# High-frequency C-V in inversion: what if the electrons keep their number but move in depth?

**Question.** I want the doping of a p-type silicon calibration wafer to 1 percent from the capacitance of a metal-insulator-semiconductor capacitor biased into inversion. During one ac cycle no electron is generated, recombines or enters from the side, so the electron charge per area is fixed. The electrons can still rearrange in depth within the cycle. What is the semiconductor capacitance $C_{s,\mathrm{HF}}$ then? I would like two derivations that do not lean on each other, and a list of what each assumes.

---

**Answer.** With the signs defined below,

$$
C_{s,\mathrm{HF}}=\frac{\partial Q}{\partial\psi_s}-\frac{\partial Q}{\partial\varphi}\,\frac{\partial Q_n/\partial\psi_s}{\partial Q_n/\partial\varphi},
$$

with all partial derivatives taken at equilibrium, $\varphi=0$.

## Conventions

The insulator interface is at $x=0$ and the silicon fills $x>0$. The potential $\psi(x)$ is measured from the bulk and is positive when the bands bend down. Its value at the interface is $\psi_s$.

The electron quasi-Fermi potential $\varphi$ is measured from that of the holes. Raising $\varphi$ at fixed $\psi$ lowers the electron density, which depends on $\psi-\varphi$.

Two positive charges per area are used:

- $Q=-\varepsilon_s\psi'(0)$ is the permittivity times the surface field. By Gauss's law it is minus the total semiconductor charge when the field vanishes deep in the bulk.
- $Q_n=q\int n\,dx$ is the magnitude of the electron charge.

The capacitance is $C_s=\delta Q/\delta\psi_s$. If insulator and interface charges stay fixed during the cycle, the gate voltage changes by $\delta V_G=\delta Q/C_i+\delta\psi_s$, where $C_i$ is the insulator capacitance. Division by $\delta Q$ gives $1/C=1/C_i+1/C_s$, so $C_s$ follows from the measured $C$ and from $C_i$.

The electron layer is taken between $x=0$ and a plane $x=d$ in the bulk, where $\psi(d)=0$. In this layer $\varphi$ is uniform in depth, which expresses that the electrons rearrange fast enough to stay in equilibrium among themselves. The holes stay in equilibrium with the bulk contact.

## Derivation 1: bookkeeping of two charges

**The constraint.** With $\varphi$ uniform, the state of the semiconductor is set by two numbers, $\psi_s$ and $\varphi$. Both charges are therefore functions of this pair:

$$
Q=Q(\psi_s,\varphi),\qquad Q_n=Q_n(\psi_s,\varphi).
$$

A small ac signal changes them by

$$
\delta Q=\frac{\partial Q}{\partial\psi_s}\delta\psi_s+\frac{\partial Q}{\partial\varphi}\delta\varphi,\qquad
\delta Q_n=\frac{\partial Q_n}{\partial\psi_s}\delta\psi_s+\frac{\partial Q_n}{\partial\varphi}\delta\varphi .
$$

A fixed number of electrons means $\delta Q_n=0$. If $\partial Q_n/\partial\varphi\neq0$, this fixes the swing of the quasi-Fermi potential:

$$
\delta\varphi=-\frac{\partial Q_n/\partial\psi_s}{\partial Q_n/\partial\varphi}\,\delta\psi_s .
$$

Inserting it in $\delta Q$ and dividing by $\delta\psi_s$ gives the stated result.

If the electrons could exchange with the bulk within the cycle, $\varphi$ would stay at zero. The first term alone would remain, and this is the low-frequency capacitance $C_{s,\mathrm{LF}}=\partial Q/\partial\psi_s$.

**The partial derivatives for uniform doping.** Take fully ionised acceptors of density $N_A$ and Boltzmann statistics. Define

$$
u=\frac{q\psi}{kT},\quad v=\frac{q\varphi}{kT},\quad \delta=\left(\frac{n_i}{N_A}\right)^2,\quad L=\sqrt{\frac{\varepsilon_s kT}{q^2N_A}} .
$$

The carrier densities are $p=N_Ae^{-u}$ and $n=N_A\delta e^{u-v}$. Poisson's equation becomes

$$
L^2u''=1-e^{-u}+\delta e^{u-v}.
$$

Multiplication by $2u'$ and integration gives $L^2u'^2=G^2+c$, with a constant $c$ and

$$
G^2(u,v)=2\left(e^{-u}+u-1+\delta e^{u-v}\right).
$$

Choose $d$ such that $c=0$ at equilibrium, and for now keep $c=0$ when $\psi_s$ and $\varphi$ vary. Since $u$ falls with depth, $u'=-G/L$ and $dx=-L\,du/G$. With $u_s=q\psi_s/kT$ the charges are

$$
Q=qN_AL\,G(u_s,v),\qquad Q_n=qN_AL\int_0^{u_s}\frac{\delta e^{u-v}}{G(u,v)}\,du .
$$

Let $y=\delta e^{u}$, $Y=\delta e^{u_s}$ and $G_s=G(u_s,0)$. The prefactor obeys $qN_AL\cdot q/kT=\varepsilon_s/L$. From $\partial G/\partial u=(1-e^{-u}+\delta e^{u-v})/G$ and $\partial G/\partial v=-\delta e^{u-v}/G$ the derivatives at $v=0$ are

$$
\frac{\partial Q}{\partial\psi_s}=\frac{\varepsilon_s}{L}\,\frac{1-e^{-u_s}+Y}{G_s},\qquad
\frac{\partial Q}{\partial\varphi}=-\frac{\varepsilon_s}{L}\,\frac{Y}{G_s},
$$

$$
\frac{\partial Q_n}{\partial\psi_s}=\frac{\varepsilon_s}{L}\,\frac{Y}{G_s},\qquad
\frac{\partial Q_n}{\partial\varphi}=-\frac{\varepsilon_s}{L}\,K,\qquad
K=\int_0^{u_s}\frac{y\,(G^2-y)}{G^3}\,du .
$$

In the last one, the exponential in the numerator contributes $-y/G$ to the integrand and the denominator contributes $+y^2/G^3$. The general formula now reads

$$
C_{s,\mathrm{HF}}=\frac{\varepsilon_s}{L}\left[\frac{1-e^{-u_s}+Y}{G_s}-\frac{Y^2}{G_s^2K}\right].
$$

**A form without the large cancellation.** At $v=0$,

$$
\frac{d}{du}\frac{y}{G}=\frac{y\,(G^2-1+e^{-u}-y)}{G^3}.
$$

Subtracting this from the integrand of $K$ leaves $y(1-e^{-u})/G^3$. At the lower limit $y/G=\delta/\sqrt{2\delta}=\sqrt{\delta/2}$. Hence

$$
K=\frac{Y}{G_s}+B,\qquad B=\int_0^{u_s}\frac{y\,(1-e^{-u})}{G^3}\,du-\sqrt{\frac{\delta}{2}},
$$

and the capacitance becomes

$$
C_{s,\mathrm{HF}}=\frac{\varepsilon_s}{L}\left[\frac{1-e^{-u_s}}{G_s}+\frac{(Y/G_s)\,B}{Y/G_s+B}\right].
$$

The second term is a series connection of $Y/G_s$, which measures how strongly the electron charge answers to $\psi_s$, and $B$.

**The constant $c$ at fixed $d$.** A fixed plane $d$ requires $\int_0^{u_s}du/\sqrt{G^2+c}$ to stay constant, so $c$ moves slightly. With $I=\int_0^{u_s}du/G^3$ and $J=\int_0^{u_s}y\,du/G^3$, differentiation at $c=0$ gives

$$
dc=\frac{2}{I}\left(\frac{du_s}{G_s}+J\,dv\right).
$$

In units of $\varepsilon_s/L$ this adds $1/(G_s^2I)$ to $\partial Q/\partial\psi_s$, adds $J/(G_sI)$ to $\partial Q/\partial\varphi$, and subtracts $J/(G_sI)$ from $\partial Q_n/\partial\psi_s$ and $J^2/I$ from $\partial Q_n/\partial\varphi$. For the numbers used below, the four corrections together change $C_{s,\mathrm{HF}}$ by less than one part in a million.

## Derivation 2: the ac potential inside the silicon

This route starts from the small-signal field equation and makes no use of charge functions of two variables.

**The field equation.** Let the ac potential be $\psi_1(x)$, with $\psi_1(0)=a$ and $\psi_1(d)=0$. The ac quasi-Fermi potential is a constant $\varphi_1$. Boltzmann statistics give, to first order,

$$
p_1=-\frac{q}{kT}\,p\,\psi_1,\qquad n_1=\frac{q}{kT}\,n\,(\psi_1-\varphi_1).
$$

Poisson's equation for the ac part is

$$
\varepsilon_s\psi_1''=\frac{q^2}{kT}\left[p\,\psi_1+n(\psi_1-\varphi_1)\right].
$$

Conservation of electrons, $\int_0^d n_1dx=0$, requires

$$
\varphi_1=\langle\psi_1\rangle=\frac{\int_0^d n\,\psi_1\,dx}{\int_0^d n\,dx}.
$$

The quasi-Fermi potential thus swings by the mean ac potential that the electrons see.

**Splitting the solution.** Write $\psi_1=a\,h+\varphi_1 g$ and abbreviate

$$
\kappa=\frac{q^2(p+n)}{\varepsilon_skT},\qquad s=\frac{q^2n}{\varepsilon_skT}.
$$

The two parts obey

$$
h''=\kappa h,\quad h(0)=1,\quad h(d)=0;\qquad g''=\kappa g-s,\quad g(0)=g(d)=0 .
$$

Multiply the equation for $g$ by $h$, that for $h$ by $g$, subtract and integrate:

$$
\left[hg'-gh'\right]_0^d=-\int_0^d s\,h\,dx .
$$

The boundary values reduce the left side to $-g'(0)$, hence

$$
g'(0)=\int_0^d s\,h\,dx=\frac{q^2}{\varepsilon_skT}\int_0^d n\,h\,dx .
$$

Electron conservation in terms of $h$ and $g$ reads

$$
a\int_0^d n\,h\,dx=\varphi_1\int_0^d n\,(1-g)\,dx .
$$

The integral on the right is positive. To see this, set $m=1-g$. It equals 1 at both ends and obeys $m''=\kappa m-(\kappa-s)$ with $\kappa-s>0$. At an interior minimum with $m\le0$ the right side would be negative, while a minimum needs $m''\ge0$. So $m>0$ throughout.

**The capacitance.** The ac surface field gives $C_s=-\varepsilon_s\psi_1'(0)/a$, and therefore

$$
C_{s,\mathrm{HF}}=-\varepsilon_sh'(0)-\frac{q^2}{kT}\,\frac{\left(\int_0^d n\,h\,dx\right)^2}{\int_0^d n\,(1-g)\,dx}.
$$

This is a complete answer in terms of the ac fields.

**Comparison with the stated formula.** Differentiate the static Poisson equation with respect to $\psi_s$ and to $\varphi$ at fixed $x$. The results are the equations and boundary values of $h$ and $g$, so $h=\partial\psi/\partial\psi_s$ and $g=\partial\psi/\partial\varphi$. It follows that

$$
\frac{\partial Q}{\partial\psi_s}=-\varepsilon_sh'(0),\qquad
\frac{\partial Q_n}{\partial\psi_s}=\frac{q^2}{kT}\int_0^d n\,h\,dx=-\frac{\partial Q}{\partial\varphi},\qquad
\frac{\partial Q_n}{\partial\varphi}=-\frac{q^2}{kT}\int_0^d n\,(1-g)\,dx .
$$

Substitution turns the capacitance just found into the formula at the top. It also yields a symmetry, $\partial Q/\partial\varphi=-\partial Q_n/\partial\psi_s$, so that

$$
C_{s,\mathrm{HF}}=\frac{\partial Q}{\partial\psi_s}+\frac{(\partial Q_n/\partial\psi_s)^2}{\partial Q_n/\partial\varphi}.
$$

The second term is negative, which puts $C_{s,\mathrm{HF}}$ below $C_{s,\mathrm{LF}}$.

**Bounds from the energy.** Multiply the ac Poisson equation by $\psi_1$ and integrate by parts. Because $\int n(\psi_1-\varphi_1)dx=0$, the factor $\psi_1$ in the electron term may be replaced by $\psi_1-\varphi_1$. For $a=1$, with $\psi_1$ in units of $a$,

$$
C_{s,\mathrm{HF}}=\int_0^d\left\{\varepsilon_s\psi_1'^2+\frac{q^2}{kT}\left[p\,\psi_1^2+n\left(\psi_1-\langle\psi_1\rangle\right)^2\right]\right\}dx .
$$

The right side is a positive quadratic functional. Its stationarity condition at fixed end values is the ac Poisson equation with $\varphi_1=\langle\psi_1\rangle$, so the true ac potential minimises it.

Replacing the electron term by $n\psi_1^2$ gives the functional for $C_{s,\mathrm{LF}}$, since then $\varphi_1=0$. Deleting it gives the capacitance $C_{s,\mathrm{fr}}$ for electrons frozen at their places. The variance obeys

$$
0\le\int n(\psi_1-\langle\psi_1\rangle)^2dx\le\int n\psi_1^2dx
$$

for every trial potential, so the three minima are ordered:

$$
C_{s,\mathrm{fr}}\le C_{s,\mathrm{HF}}\le C_{s,\mathrm{LF}} .
$$

Rearrangement in depth therefore cannot lower the capacitance below its frozen value.

## Numbers for the wafer

Take $T=$ 300 K and a surface potential $\psi_s=$ 0.75 V. The relative permittivity of silicon is 11.7 (compiled value, 300 K, Ioffe Institute). The model wafer has an assumed doping $N_A=$ 10¹⁵ cm$^{-3}$ and an assumed intrinsic density $n_i=$ 10¹⁰ cm$^{-3}$. Then $L=$ 129 nm, $u_s=$ 29.0, and the plane $d$ lies at 2410 nm.

Each capacitance is given in units of $\varepsilon_s/L$ and as the thickness $\varepsilon_s/C_s$ of silicon dielectric that has the same capacitance per area.

| Case | $C_s L/\varepsilon_s$ | $\varepsilon_s/C_s$ (nm) |
|---|---|---|
| Low frequency, $\varphi=0$ | 13.7 | 9.46 |
| Fixed $Q_n$, free to move in depth | 0.142 | 911 |
| Fixed electron sheet at $x=0$ | 0.134 | 968 |

Direct minimisation of the energy functional on a grid in $u$ agrees with the second row to within 1 percent.

The third row is a simpler model, in which all electrons sit in a sheet of constant charge at the interface. Below the sheet there are holes and acceptors, and the first integral without electrons gives

$$
C_{\mathrm{sheet}}=\frac{\varepsilon_s}{L}\,\frac{1-e^{-u_s}}{\sqrt{2(e^{-u_s}+u_s-1)}} .
$$

In the full model the quasi-Fermi potential swings by $\delta\varphi/\delta\psi_s=Y/(G_sK)=$ 0.992. The electrons thus follow the surface potential closely while their number stays fixed.

**Consequence for the doping.** At given $\psi_s$ and $T$, $C_{\mathrm{sheet}}$ is proportional to $\sqrt{N_A}$ through $1/L$. Reading the true $C_{s,\mathrm{HF}}$ with the sheet formula therefore returns

$$
N_{\mathrm{sheet}}=N_A\left(\frac{C_{s,\mathrm{HF}}}{C_{\mathrm{sheet}}}\right)^2 .
$$

For the model wafer this is too high by 13 percent, which exceeds the 1 percent target. The explicit formula for $C_{s,\mathrm{HF}}$ should be solved for $N_A$ instead, with $N_A$ entering through both $L$ and $\delta$.

The scaled semiconductor capacitance $C_sL/\varepsilon_s$ is plotted against the surface potential $\psi_s$ for the full model and the sheet model, with $N_A=$ 10¹⁵ cm$^{-3}$, $n_i=$ 10¹⁰ cm$^{-3}$ and $T=$ 300 K held fixed. The two nearly coincide at the left edge, but towards higher $\psi_s$ the full result levels off while the sheet value keeps falling. The widening gap is the source of the doping error.

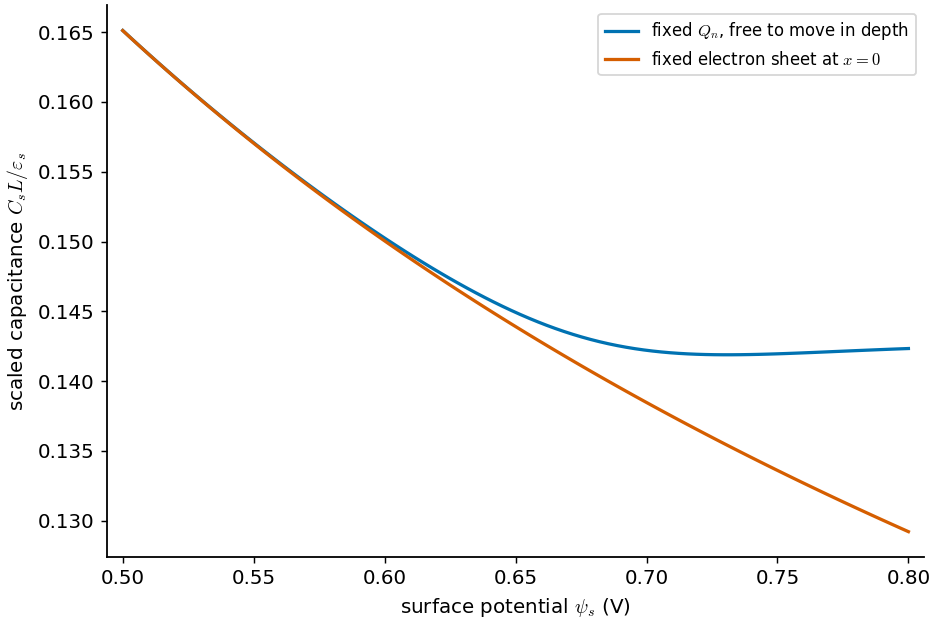

Two sensitivities follow from the same formula:

- At fixed $\psi_s$, a doping 1 percent higher raises $C_{s,\mathrm{HF}}$ by 0.45 percent. A capacitance error of this size therefore costs 1 percent in doping.
- At fixed doping, raising $\psi_s$ by 10 mV changes $C_{s,\mathrm{HF}}$ by 0.049 percent in magnitude.

## What each route assumes

**Both routes** assume a small ac signal about equilibrium, a depth-uniform electron quasi-Fermi potential within the layer, and holes in equilibrium with the bulk contact. The electron charge per area is constant over the cycle, and so are the insulator and interface charges. The problem is one-dimensional.

**Derivation 1** further assumes that $Q$ and $Q_n$ are differentiable functions of $\psi_s$ and $\varphi$, with $\partial Q_n/\partial\varphi\neq0$. The general formula needs neither Boltzmann statistics nor uniform doping. Both enter with the explicit expressions in $G$, $K$ and $B$, together with full ionisation and a constant permittivity.

**Derivation 2** assumes Boltzmann statistics for both carriers from the start, a constant permittivity, fixed ionised dopants and a fixed plane $d$ with $\psi_1(d)=0$. The doping may vary with depth, since the equations for $h$ and $g$ contain the static profiles $p(x)$ and $n(x)$ without restriction on their shape. Here $\partial Q_n/\partial\varphi<0$ is proved, as are the symmetry of the cross derivatives and the ordering of the three capacitances.